# Body capacitance of a symmetric sheet with a frozen ground state

## A. Statement and conventions

A semiconductor sheet of thickness $t$ and permittivity $\varepsilon_s$ fills $-t/2<z<t/2$. An insulator and a gate lie on each side. The two sides are identical, the gates share one voltage $V$, and each insulator has capacitance $C_i$ per unit area. The voltage is measured from a grounded contact that exchanges electrons with the sheet.

The sheet holds $N$ electrons per unit area of its plane, counted over the full thickness. With $q>0$ the elementary charge, the sheet carries the areal charge $-Q$, where $Q=qN$, and each gate carries $+Q/2$. The capacitance $C$ per unit area is defined by

$$\frac1C=\frac{dV}{dQ}.$$

All electrons occupy the lowest state of a hard-wall well,

$$\psi(z)=\sqrt{\frac2t}\,\cos\frac{\pi z}{t},\qquad |\psi|^2=\frac1t\left(1+\cos\frac{2\pi z}{t}\right).$$

This shape is frozen: it does not change with $N$. Let $E_0$ be the energy of this state without the field of the charge, and let $\eta$ be the Fermi level minus the actual subband level. Motion in the plane fixes a function $N(\eta)$ at a given temperature, and the quantum capacitance is

$$C_q=q^2\frac{dN}{d\eta}.$$

The result is

$$\frac1C=\frac1{2C_i}+\frac1{C_q}+\frac1{C_b},\qquad \frac1{C_b}=\beta\,\frac{t}{\varepsilon_s},\qquad \beta=\frac1{12}+\frac5{8\pi^2}.$$

The coefficient is $\beta$ = 0.147. The term $1/C_b$ is the body contribution. The insulator term contains $2C_i$ because the gates act in parallel.

Both derivations use the scaled coordinate $u=z/t$. The sheet is undoped, fixed charges elsewhere do not vary with $V$, and the charge is uniform in the plane. Electrons interact through their mean electrostatic field.

## B. First derivation: potential and level shift

### B.1 Potential in the sheet

The charge density is $-qN|\psi|^2$, so Poisson's equation for the electrostatic potential $\phi$ reads

$$\varepsilon_s\frac{d^2\phi}{dz^2}=qN|\psi|^2=\frac{Q}{t}\left(1+\cos\frac{2\pi z}{t}\right).$$

Symmetry gives $\phi'(0)=0$. One integration from the midplane yields

$$\frac{d\phi}{dz}=\frac{Q}{\varepsilon_s}\left(\frac zt+\frac1{2\pi}\sin\frac{2\pi z}{t}\right).$$

At $z=t/2$ this equals $Q/(2\varepsilon_s)$, as required by the charge $+Q/2$ on the adjacent gate. A second integration gives

$$\phi(z)-\phi(0)=\frac{Qt}{\varepsilon_s}\,g(u),\qquad g(u)=\frac{u^2}{2}+\frac{1-\cos 2\pi u}{4\pi^2}.$$

At either wall, $u^2=1/4$ and $\cos 2\pi u=-1$. The surface potential $\phi_s$ therefore satisfies

$$\phi_s-\phi(0)=\frac{Qt}{\varepsilon_s}\left(\frac18+\frac1{2\pi^2}\right).$$

### B.2 Potential felt by the subband

An electron has potential energy $-q\phi(z)$. First-order perturbation theory gives the level

$$E_1=E_0-q\langle\phi\rangle,\qquad \langle\phi\rangle=\int_{-t/2}^{t/2}|\psi|^2\phi\,dz .$$

The average of $g$ needs two moments of the density $1+\cos2\pi u$. The first is

$$\langle u^2\rangle=\int_{-1/2}^{1/2}u^2\left(1+\cos2\pi u\right)du=\frac1{12}-\frac1{2\pi^2}.$$

The second is $\langle\cos2\pi u\rangle=1/2$, because the cosine integrates to zero and its square integrates to $1/2$. Hence

$$\langle g\rangle=\frac12\left(\frac1{12}-\frac1{2\pi^2}\right)+\frac1{4\pi^2}\left(1-\frac12\right)=\frac1{24}-\frac1{8\pi^2}.$$

Subtracting this average from the wall value gives

$$\phi_s-\langle\phi\rangle=\frac{Qt}{\varepsilon_s}\left[\frac18-\frac1{24}+\frac1{2\pi^2}+\frac1{8\pi^2}\right]=\frac{Qt}{\varepsilon_s}\left(\frac1{12}+\frac5{8\pi^2}\right)=\beta\,\frac{Qt}{\varepsilon_s}.$$

The average potential enters because it sets the subband level. Replacing $\langle\phi\rangle$ by the midplane potential $\phi(0)$ would give the coefficient $1/8+1/(2\pi^2)$ = 0.176 in place of $\beta$.

### B.3 Occupation and gate voltage

Choose the Fermi level of the grounded contact as the zero of electron energy. Equilibrium between contact and sheet then gives

$$\eta=-E_1=q\langle\phi\rangle-E_0 .$$

Since $E_0$ is constant, $d\eta=q\,d\langle\phi\rangle$. With $dQ=q\,dN$ this becomes

$$\frac{d\langle\phi\rangle}{dQ}=\frac1{q^2}\frac{d\eta}{dN}=\frac1{C_q}.$$

Each insulator carries the charge $Q/2$ and drops the voltage $Q/(2C_i)$. Let $V_0$ collect the constant offset from work functions and fixed charges. The gate voltage is

$$V=V_0+\frac{Q}{2C_i}+\phi_s
=V_0+\frac{Q}{2C_i}+\langle\phi\rangle+\beta\frac{Qt}{\varepsilon_s}.$$

Differentiation with respect to $Q$ gives

$$\frac1C=\frac1{2C_i}+\frac1{C_q}+\beta\frac t{\varepsilon_s},$$

which is the stated result.

## C. Second derivation: free energy and field energy

### C.1 Capacitance as a second derivative

Here neither the potential profile nor the shifted level is calculated. Let $A(N)$ be the Helmholtz free energy per unit area of the electrons, the gates and the field at fixed temperature. When the source moves charge $dQ$ reversibly through the voltage $V$, it does work $V\,dQ=qV\,dN$. This work equals $dA$, so

$$V=\frac1q\frac{dA}{dN},\qquad \frac1C=\frac1{q}\frac{dV}{dN}=\frac1{q^2}\frac{d^2A}{dN^2}.$$

The free energy has the parts

$$A(N)=A_0+qV_0N+A_e(N)+U_i(N)+U_b(N).$$

The constant $A_0$ and the linear offset do not contribute to the second derivative. The term $A_e$ is the free energy of the electrons in the frozen subband without their mutual field. Its derivative is the chemical potential of that gas,

$$\frac{dA_e}{dN}=E_0+\eta(N),\qquad \frac1{q^2}\frac{d^2A_e}{dN^2}=\frac1{q^2}\frac{d\eta}{dN}=\frac1{C_q}.$$

The remaining terms are the field energies in the insulators and in the sheet. Each insulator stores $(Q/2)^2/(2C_i)$, so the two together store

$$U_i=2\,\frac{(Q/2)^2}{2C_i}=\frac{Q^2}{4C_i},\qquad \frac{d^2U_i}{dQ^2}=\frac1{2C_i}.$$

### C.2 Field energy in the sheet

By symmetry the displacement vanishes at the midplane. Gauss's law applied between the midplane and $z$ gives

$$D(z)=-Q\,F(z),\qquad F(z)=\int_0^z|\psi(z')|^2dz'=u+\frac{\sin2\pi u}{2\pi}.$$

The function $F$ is the signed fraction of the electrons between the midplane and $z$. It rises from $-1/2$ at one wall to $+1/2$ at the other. The field energy of the linear dielectric is

$$U_b=\int_{-t/2}^{t/2}\frac{D^2}{2\varepsilon_s}\,dz=\frac{Q^2t}{2\varepsilon_s}\int_{-1/2}^{1/2}F^2\,du .$$

For a frozen shape $F$ does not depend on $N$, and therefore

$$\frac1{C_b}=\frac{d^2U_b}{dQ^2}=\frac t{\varepsilon_s}\int_{-1/2}^{1/2}F^2\,du .$$

Expanding the square leaves three integrals:

$$\int_{-1/2}^{1/2}u^2du=\frac1{12},$$

$$\frac1\pi\int_{-1/2}^{1/2}u\sin2\pi u\,du=\frac1\pi\cdot\frac1{2\pi}=\frac1{2\pi^2},$$

$$\frac1{4\pi^2}\int_{-1/2}^{1/2}\sin^2 2\pi u\,du=\frac1{8\pi^2}.$$

In the second one, integration by parts leaves the boundary term $1/(2\pi)$, while the remaining cosine integrates to zero. The sum is

$$\int_{-1/2}^{1/2}F^2\,du=\frac1{12}+\frac1{2\pi^2}+\frac1{8\pi^2}=\frac1{12}+\frac5{8\pi^2}=\beta .$$

Adding the second derivatives of $A_e$, $U_i$ and $U_b$ reproduces the three series terms.

### C.3 Two limiting distributions

The integral of $F^2$ can be evaluated for any frozen symmetric density. A uniform density has $F=u$ and gives the coefficient $1/12$. Charge concentrated at the midplane has $F=\pm1/2$ and gives $1/4$. The latter value describes two slabs of thickness $t/2$ in parallel, whose joint capacitance is $4\varepsilon_s/t$. The cosine state lies between these cases.

## D. What each route assumes

### D.1 Premises in common

Both routes take equal gates, hard walls, a uniform linear permittivity in the sheet, and one occupied subband. The in-plane motion is independent of the shape along $z$, so the same $N(\eta)$ applies throughout. Exchange and correlation are left out of the model. Both routes also freeze the ground state.

### D.2 Premises of the first route

The first route needs the potential at each point, its value at the walls, and the first-order level shift. It also needs equilibrium occupation of the shifted level. It makes no use of stored energy or reversible work. Freezing the state means here that $E_1$ is evaluated with the unperturbed density, and that this density is the source in Poisson's equation.

### D.3 Premises of the second route

The second route needs a free energy, reversible charging at constant temperature, and the energy density $D^2/(2\varepsilon_s)$ of a linear dielectric. It makes no use of a perturbed eigenvalue. Freezing the state means here that $F$ stays fixed during charging.

The two expressions for the body term agree for every frozen symmetric density. Since $|\psi|^2=dF/dz$ and $d\phi/dz=QF/\varepsilon_s$, integration by parts gives

$$\langle\phi\rangle=\big[\phi F\big]_{-t/2}^{t/2}-\int_{-t/2}^{t/2}F\frac{d\phi}{dz}dz=\phi_s-\frac Q{\varepsilon_s}\int_{-t/2}^{t/2}F^2dz .$$

### D.4 Order of the correction from a relaxing state

Let the state now adapt to the field, with the other premises unchanged. At fixed $N$ the equilibrium shape minimises the sum of confinement energy and field energy. Let $m_z$ be the mass along $z$, so that $E_0=\hbar^2\pi^2/(2m_zt^2)$. The potential is even in $z$ and mixes in the even excited states

$$\psi_j=\sqrt{2/t}\,\cos\left[(2j+1)\pi u\right],\qquad j=1,2,\dots,$$

which lie $4j(j+1)E_0$ above the ground state. Write the change of the state as $N\sum_jc_j\psi_j$ to leading order. The confinement energy per unit area then changes by

$$N^3\sum_j4j(j+1)E_0c_j^2 .$$

The field energy changes by $(Q^2/\varepsilon_s)\int F\,\delta F\,dz$. Because $\delta F$ vanishes at the walls and $F=dg/du$, integration by parts turns this into

$$-\frac{2N^3q^2t}{\varepsilon_s}\sum_jp_jc_j,\qquad p_j=\int_{-1/2}^{1/2}2\cos(\pi u)\cos\left[(2j+1)\pi u\right]g(u)\,du .$$

The product of cosines equals $\cos2\pi ju+\cos2\pi(j+1)u$. For integer $k\ge1$,

$$\int_{-1/2}^{1/2}u^2\cos2\pi ku\,du=\frac{(-1)^k}{2\pi^2k^2}.$$

With $\delta_{j1}=1$ for $j=1$ and zero otherwise, this gives

$$p_j=\frac{(-1)^j}{4\pi^2}\left[\frac1{j^2}-\frac1{(j+1)^2}\right]-\frac{\delta_{j1}}{8\pi^2},\qquad p_1=-\frac5{16\pi^2}.$$

Minimising over each $c_j$ yields

$$c_j=\frac{q^2t}{\varepsilon_s}\frac{p_j}{4j(j+1)E_0},\qquad
\Delta A=-N^3\left(\frac{q^2t}{\varepsilon_s}\right)^2\frac{s}{E_0},\qquad
s=\sum_{j\ge1}\frac{p_j^2}{4j(j+1)} .$$

The sum is $s$ = 1.26 × 10⁻⁴. Two derivatives with respect to $N$ give

$$\Delta\left(\frac1C\right)=\frac1{q^2}\frac{d^2\Delta A}{dN^2}=-\frac{6s\,q^2t^2N}{\varepsilon_s^2E_0}$$

to leading order in $N$. The body voltage $\beta Qt/\varepsilon_s$ is thus correct to first order in charge, and relaxation enters the voltage at second order. Its sign is negative: the charge moves towards the walls and the inverse capacitance falls. Relative to $1/C_b$ the decrease is

$$r=\frac{6s}{\beta}\,\frac{q^2Nt}{\varepsilon_sE_0}.$$

## E. A silicon nanosheet

Consider a sheet of thickness 3 nm at 300 K with $N$ = 10¹³ cm$^{-2}$. The compiled static dielectric constant of bulk silicon is 11.7 (300 K; Ioffe Institute), and the model assigns this value to the sheet. The body capacitance is then

$$C_b=\frac{\varepsilon_s}{\beta t},$$

which equals 0.235 F/m$^2$. At the given density, the surface potential exceeds the average potential by $Q/C_b$ = 68.0 mV.

For the other series terms, each insulator has an assumed thickness $d$ = 1 nm and an assumed relative permittivity $\kappa_i$ = 4, so $C_i=\varepsilon_0\kappa_i/d$. The in-plane motion is parabolic with an assumed mass $m_\parallel$ = 0.2 free-electron masses and an assumed valley number $g_v$ = 2. Including two spins, the density of states per unit area is

$$D_2=\frac{2g_vm_\parallel}{2\pi\hbar^2}.$$

Fermi–Dirac occupation gives

$$N=D_2k_BT\ln\left(1+e^{\eta/k_BT}\right).$$

Differentiating and eliminating $\eta$ gives

$$C_q=q^2D_2\left(1-e^{-N/(D_2k_BT)}\right).$$

| Quantity in the model | Value in F/m$^2$ |
|---|---:|
| Both insulators, $2C_i$ | 0.0708 |
| Quantum capacitance, $C_q$ | 0.241 |
| Body capacitance, $C_b$ | 0.235 |
| Series value without $C_b$ | 0.0548 |
| Series value with $C_b$ | 0.0444 |

The body term lowers the total capacitance of this model by 18.9 %. The same inverse capacitance would result from thickening each insulator by $\Delta d$, where

$$\frac{\Delta d}{2\varepsilon_0\kappa_i}=\frac{\beta t}{\varepsilon_s},\qquad \Delta d=2\beta t\,\frac{\varepsilon_0\kappa_i}{\varepsilon_s}.$$

This gives $\Delta d$ = 0.301 nm per side.

With the body term, the total capacitance falls increasingly below the series value without it as the density $N$ rises. Both are plotted for the frozen state at $t$ = 3 nm and $T$ = 300 K, with the insulators and in-plane parameters assumed above. At low density the curves nearly coincide, because the small $C_q$ dominates the series.

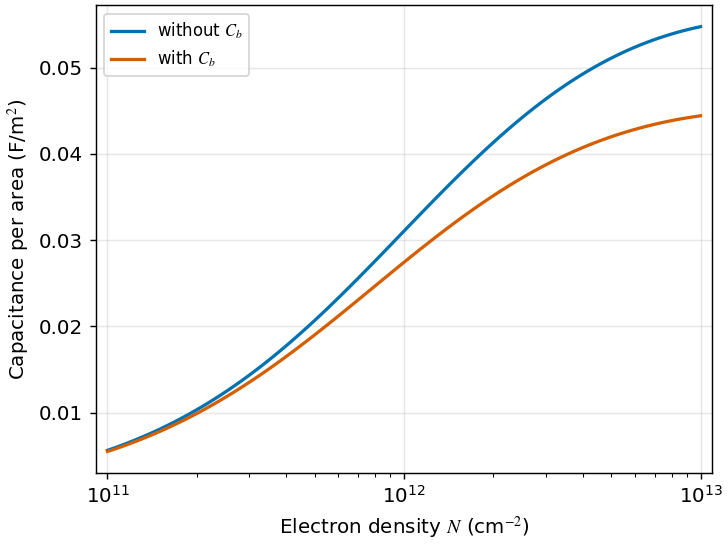

The frozen-state premise can be assessed with an assumed mass $m_z$ of 0.9 free-electron masses. The confinement energy is $E_0$ = 46.4 meV, and the leading relaxation correction lowers $1/C_b$ by the fraction $r$ = 0.0515. This mass affects neither $\beta$ nor the frozen-state value of $C_b$.

The one-subband premise can be assessed with the unperturbed spacing $3E_0$ to the next level. At the same $\eta$, and with the same in-plane density of states, that level would hold the fraction

$$\frac{\ln\left[1+e^{(\eta-3E_0)/k_BT}\right]}{\ln\left[1+e^{\eta/k_BT}\right]}$$

of the charge in the lowest subband. Its value in the model is 0.0177.